# The Hill–Wheeler equation in the Gaussian overlap approximation

**At the starting equation.** Let $|q\rangle$ be normalised many-body states labelled by a real, dimensionless coordinate $q$, and let $\hat H$ be a Hermitian Hamiltonian. Define the kernels $N(q,q')=\langle q|q'\rangle$ and $H(q,q')=\langle q|\hat H|q'\rangle$. For the trial state $|\Psi\rangle=\int dq\,f(q)|q\rangle$,

$$\langle\Psi|\hat H-E|\Psi\rangle=\iint dq\,dq'\,f^*(q)\,[H(q,q')-E\,N(q,q')]\,f(q').$$

Stationarity under arbitrary changes of $f^*(q)$ gives the Hill–Wheeler equation

$$\int dq'\,[H(q,q')-E\,N(q,q')]\,f(q')=0. \tag{1}$$

**At the premises.** Write $Q=(q+q')/2$ and $s=q-q'$. The derivation uses three premises.

1. The norm kernel is $N=e^{-\gamma s^2/2}$, with constant $\gamma>0$.
2. The ratio of the kernels is $H/N=h_0(Q)+\tfrac12h_2s^2$, with real $h_0$ and constant $h_2<0$.
3. The function $h_0$ is a polynomial or a finite Fourier sum. The weight $f$ is continuous and either decreases rapidly or shares a period with $h_0$. A periodic weight is normalised over one period.

Premise 2 has no term linear in $s$ because a real Hermitian kernel is symmetric, while exchanging $q$ and $q'$ reverses $s$. Premise 3, together with the Gaussian factors, makes the integrals below converge absolutely, so their order may be changed.

**At "take the square root of the norm".** The states $|q\rangle$ overlap, so $\int|f|^2dq$ is not the norm of $|\Psi\rangle$. To find an amplitude that does carry the norm, introduce wave packets in an auxiliary variable $x$:

$$g_q(x)=\left(\frac{2\gamma}{\pi}\right)^{1/4}e^{-\gamma(x-q)^2}.$$

With $y=x-Q$ we have $x-q=y-s/2$ and $x-q'=y+s/2$. Their squares add to $2y^2+s^2/2$, so

$$g_q(x)\,g_{q'}(x)=N(q,q')\,w(y),\qquad w(y)=\sqrt{\frac{2\gamma}{\pi}}\;e^{-2\gamma y^2}. \tag{2}$$

The Gaussian $w$ has unit area, zero mean and variance $1/(4\gamma)$. Integration over $x$ gives $\int g_qg_{q'}\,dx=N(q,q')$: the packets have the same overlaps as the many-body states. The collective wave function

$$\psi(x)=\int dq\,g_q(x)f(q)$$

therefore satisfies

$$\int|\psi|^2dx=\langle\Psi|\Psi\rangle. \tag{3}$$

**At the choice of collective Hamiltonian.** We look for an operator

$$\hat H_c=-\frac{\hbar^2}{2M}\frac{d^2}{dx^2}+V(x)$$

whose matrix elements between the packets equal $H(q,q')$. Since $x$ is dimensionless, $M$ is a moment of inertia and $\hbar^2/M$ is an energy.

**At the kinetic term.** Integrate once by parts; the boundary terms vanish with the Gaussians. Using $\partial_xg_q=-2\gamma(x-q)g_q$ and Eq. (2),

$$-\int g_q\,\partial_x^2g_{q'}\,dx=4\gamma^2N\int w(y)\left(y^2-\frac{s^2}{4}\right)dy=(\gamma-\gamma^2s^2)\,N. \tag{4}$$

The kinetic operator thus supplies both a term in $s^2$ and a constant.

**At the potential term.** By Eq. (2), $\int g_qVg_{q'}\,dx=N\int w(y)V(Q+y)\,dy$. Expand $V$ about $Q$. The odd moments of $w$ vanish, and the moment of order $2n$ is $(2n-1)!!/(4\gamma)^n$. Because $(2n-1)!!/(2n)!=1/(2^nn!)$,

$$\int w(y)V(Q+y)\,dy=\sum_{n=0}^\infty\frac{V^{(2n)}(Q)}{n!\,(8\gamma)^n}=\exp\!\left(\frac{\partial_Q^2}{8\gamma}\right)V(Q). \tag{5}$$

On a polynomial the series terminates. On a Fourier component of wave number $k$ it is the factor $e^{-k^2/(8\gamma)}$. For both classes in premise 3 it is inverted by reversing the sign of the exponent.

**At "compare coefficients".** Equations (4) and (5) reproduce premise 2 if

$$h_0(Q)+\tfrac12h_2s^2=\frac{\hbar^2}{2M}(\gamma-\gamma^2s^2)+\exp\!\left(\frac{\partial_Q^2}{8\gamma}\right)V(Q).$$

The variables $Q$ and $s$ are independent. The terms in $s^2$ give

$$\boxed{\frac{\hbar^2}{M}=-\frac{h_2}{\gamma^2}} \tag{6}$$

and $M$ is positive because $h_2<0$. The remaining terms give

$$V(x)=\exp\!\left(-\frac{\partial_x^2}{8\gamma}\right)h_0(x)-\frac{\hbar^2\gamma}{2M}. \tag{7}$$

Keeping derivatives of $h_0$ up to the second,

$$\boxed{V(x)\simeq h_0(x)-\frac{\hbar^2\gamma}{2M}-\frac{h_0''(x)}{8\gamma}} \tag{8}$$

The first omitted term is $h_0^{(4)}/(128\gamma^2)$, so Eqs. (7) and (8) coincide for polynomials up to degree three. For a Fourier component, Eq. (8) replaces $e^{k^2/(8\gamma)}$ by $1+k^2/(8\gamma)$, which requires $k^2\ll8\gamma$.

**At the two subtractions.** At $s=0$ the matching condition says that $h_0(Q)$ is the mean of $\hat H_c$ in the packet $g_Q$. This mean contains the packet's kinetic energy $\hbar^2\gamma/(2M)$ and the change of potential energy due to its width, which begins with $V''/(8\gamma)$. Equation (8) removes these zero-point energies of the packet.

**At "hence a Schrödinger equation".** Insert $N=\int g_qg_{q'}\,dx$ and $H=\int g_q\hat H_cg_{q'}\,dx$ into Eq. (1). The integral over $q'$ produces $\psi$:

$$\int dx\,g_q(x)\,[(\hat H_c-E)\psi](x)=0\quad\text{for every }q.$$

This is a convolution with a Gaussian. It multiplies each Fourier component of the bracket by $(2\pi/\gamma)^{1/4}e^{-k^2/(4\gamma)}$, which has no zero. The bracket must therefore vanish:

$$\boxed{-\frac{\hbar^2}{2M}\,\psi''(x)+V(x)\,\psi(x)=E\,\psi(x)} \tag{9}$$

Going back from $\psi$ to $f$ means dividing by that factor, and the result need not converge. For a normalisable $\psi$, a cutoff at large $|k|$ gives a convergent weight, and by Eq. (3) the corresponding many-body states converge in norm as the cutoff is removed. With such limits counted as solutions of Eq. (1), Eqs. (1) and (9) are equivalent under premises 1–3, with $M$ and $V$ from Eqs. (6) and (7).

## Gauge rotation of a grain

**At the generating states.** Represent an Al grain by a model superconductor with gap $\Delta$ and $2L$ spin-degenerate levels $\xi_j=(j+\tfrac12)d$, where $j=-L,\dots,L-1$ and $d$ is the level spacing. Let $\hat m$ be the number of pairs minus $L$. Rotating the BCS state by $e^{iq\hat m}$ gives

$$|q\rangle=\prod_j\left(u_je^{-iq/2}+v_je^{iq/2}c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}\right)|\mathrm{vac}\rangle,$$

with positive amplitudes obeying $u_j^2+v_j^2=1$ and $u_j^2-v_j^2=\xi_j/\sqrt{\xi_j^2+\Delta^2}$. The generator coordinate $q$ is the gauge angle.

Each level contributes $u_j^2e^{is/2}+v_j^2e^{-is/2}$ to the overlap. The levels $\pm\xi_j$ give complex conjugate factors, whose product is $[\xi_j^2+\Delta^2\cos^2(s/2)]/(\xi_j^2+\Delta^2)$. For $L\to\infty$, Euler's product $\cosh z=\prod_{j\ge0}[1+z^2/(\pi^2(j+\tfrac12)^2)]$ yields

$$N_{\rm BCS}=\frac{\cosh[a\cos(s/2)]}{\cosh a},\qquad a=\frac{\pi\Delta}{d}.$$

The curvature of $-\ln N_{\rm BCS}$ at $s=0$ defines

$$\gamma=\frac a4\tanh a. \tag{10}$$

Since $N_{\rm BCS}=\langle e^{-is\hat m}\rangle$, this $\gamma$ is the variance of the pair number.

**At the Hamiltonian.** Expand $|q\rangle=\sum_m\sqrt{P_m}\,e^{imq}|m\rangle$ in normalised states of definite pair number. The Fourier coefficients of $N_{\rm BCS}$ are $P_m=I_{2m}(a)/\cosh a>0$, with $I_{2m}$ a modified Bessel function. On the space spanned by the $|m\rangle$, define the model by

$$\hat H=4E_C\,\hat m^2-\frac{E_J}{2}\sum_m\big(|m+1\rangle\langle m|+|m\rangle\langle m+1|\big).$$

The first term is the charging energy of the charge $-2em$ on a capacitance $C$, with $E_C=e^2/(2C)$. The second exchanges pairs with a superconducting lead whose phase sets the origin of $q$. The model has no further dependence on $m$ and no unpaired electrons.

**At the Gaussian step.** Replace $P_m$ by $(2\pi\gamma)^{-1/2}e^{-m^2/(2\gamma)}$. The variational space is unchanged, because a Fourier integral over $q$ still extracts every $|m\rangle$.

Poisson summation turns each sum over $m$ into an integral plus its images under $q'\to q'+2\pi l$, with integer $l$. For a $2\pi$-periodic $f$, the images extend the $q'$ integral from one period to the whole line. The kernels in Eq. (1) are then the integrals over $m$, and $\psi$ is $2\pi$-periodic.

The norm kernel is $\int P_me^{-ims}dm=e^{-\gamma s^2/2}$. The charging term gives $-4E_C\,\partial_s^2N=4E_C(\gamma-\gamma^2s^2)N$. In the transfer term put $\mu=m+\tfrac12$ and $\varepsilon=1/(8\gamma)$. The two phase factors add to $2e^{-i\mu s}\cos Q$, and $\sqrt{P_mP_{m+1}}=e^{-\varepsilon}P_\mu$. Integration over $\mu$ gives $-E_Je^{-\varepsilon}N\cos Q$. Premises 1–3 therefore hold, with

$$h_0(Q)=4E_C\gamma-E_Je^{-\varepsilon}\cos Q,\qquad h_2=-8E_C\gamma^2. \tag{11}$$

Equation (6) gives $\hbar^2/M=8E_C$. The subtraction $\hbar^2\gamma/(2M)=4E_C\gamma$ cancels the charging energy of the number fluctuations in $|q\rangle$. Equation (7) gives $V=-E_J\cos x$, so that

$$-4E_C\,\psi''-E_J\cos x\;\psi=E\psi,$$

in which $\gamma$ no longer appears. The shorter form (8) gives the amplitude $E_Je^{-\varepsilon}(1+\varepsilon)$ in place of $E_J$.

**At the need for the premises.** Suppose instead that the BCS weights are kept, with $E_J=0$. For $a\gg1$ and small $s$, replace each hyperbolic cosine by its growing exponential. Then

$$\ln N_{\rm BCS}=4\gamma\,[\cos(s/2)-1]=-\frac{\gamma s^2}{2}+\frac{\gamma s^4}{96}-\dots$$

The ratio $-4E_C\,\partial_s^2N_{\rm BCS}/N_{\rm BCS}$ now has $h_0=4E_C\gamma$ and $h_2=-8E_C(\gamma^2+\gamma/8)$. Inserting these in Eqs. (6) and (8), although premises 1 and 2 fail at order $s^4$, gives the levels $4E_C(1+\varepsilon)m^2-E_C/2$. The eigenvalues of $\hat H$ are $4E_Cm^2$. The spacings thus acquire a relative error $\varepsilon$, and the levels a common shift that persists at large $\gamma$.

**In numbers.** Assume $\Delta=$ 0.2 meV, $d=$ 0.01 meV, $E_C=$ 0.08 meV and $E_J=$ 0.1 meV. The results belong to this model grain and are not measured properties of aluminium.

Equations (10), (11) and (6) give $\gamma=$ 15.7, $\varepsilon=$ 0.00796, $h_2=$ −158 meV and $\hbar^2/M=$ 0.640 meV. The cosine amplitude is 0.099207 meV in $h_0$ and 0.099997 meV in Eq. (8).

The first four rows of the table list the two lowest eigenvalues of Eq. (9), found in the basis $e^{imx}$ with $|m|\le10$. The last row solves Eq. (1) directly, as a generalised eigenvalue problem on 36 equally spaced angles, with each kernel element taken from the nearest image.

| Calculation | $E_0$ (meV) | $E_1$ (meV) |
|---|---|---|
| $V=h_0$ | 5.0117651 | 5.3439895 |
| $V=h_0-\hbar^2\gamma/(2M)$ | -0.0147832 | 0.3174412 |
| $V$ from Eq. (8) | -0.0150105 | 0.3174004 |
| $V$ from Eq. (7) | -0.0150114 | 0.3174002 |
| Hill–Wheeler equation (1) | -0.0150114 | 0.3174002 |

The kinetic subtraction lowers every level by 5.03 meV. The curvature term then reduces the error of the ground-state energy from 2.3 × 10⁻⁴ meV to 9.1 × 10⁻⁷ meV. With the potential of Eq. (7), both levels of the collective equation agree with those of the Hill–Wheeler equation to one part in a million.

The error of the ground-state energy, taken relative to the result with Eq. (7), is plotted against the level spacing $d$ at fixed $\Delta=$ 0.2 meV, $E_C=$ 0.08 meV and $E_J=$ 0.1 meV, over a range in which $\varepsilon\simeq d/(2\pi\Delta)$. With the kinetic subtraction alone, the cosine amplitude is too small by a fraction of about $\varepsilon$, and the error grows linearly with $d$. The curvature term of Eq. (8) leaves a fraction of about $\varepsilon^2/2$, so its error is quadratic in $d$ and its advantage is greatest at small spacing, where the packets are narrow.

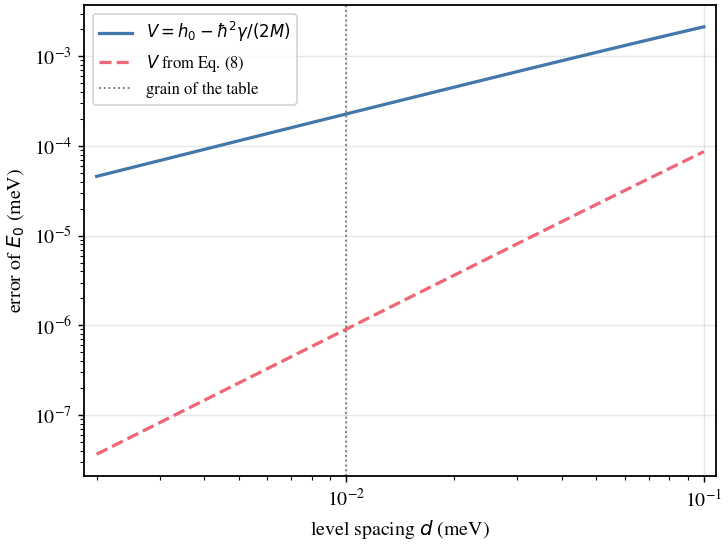

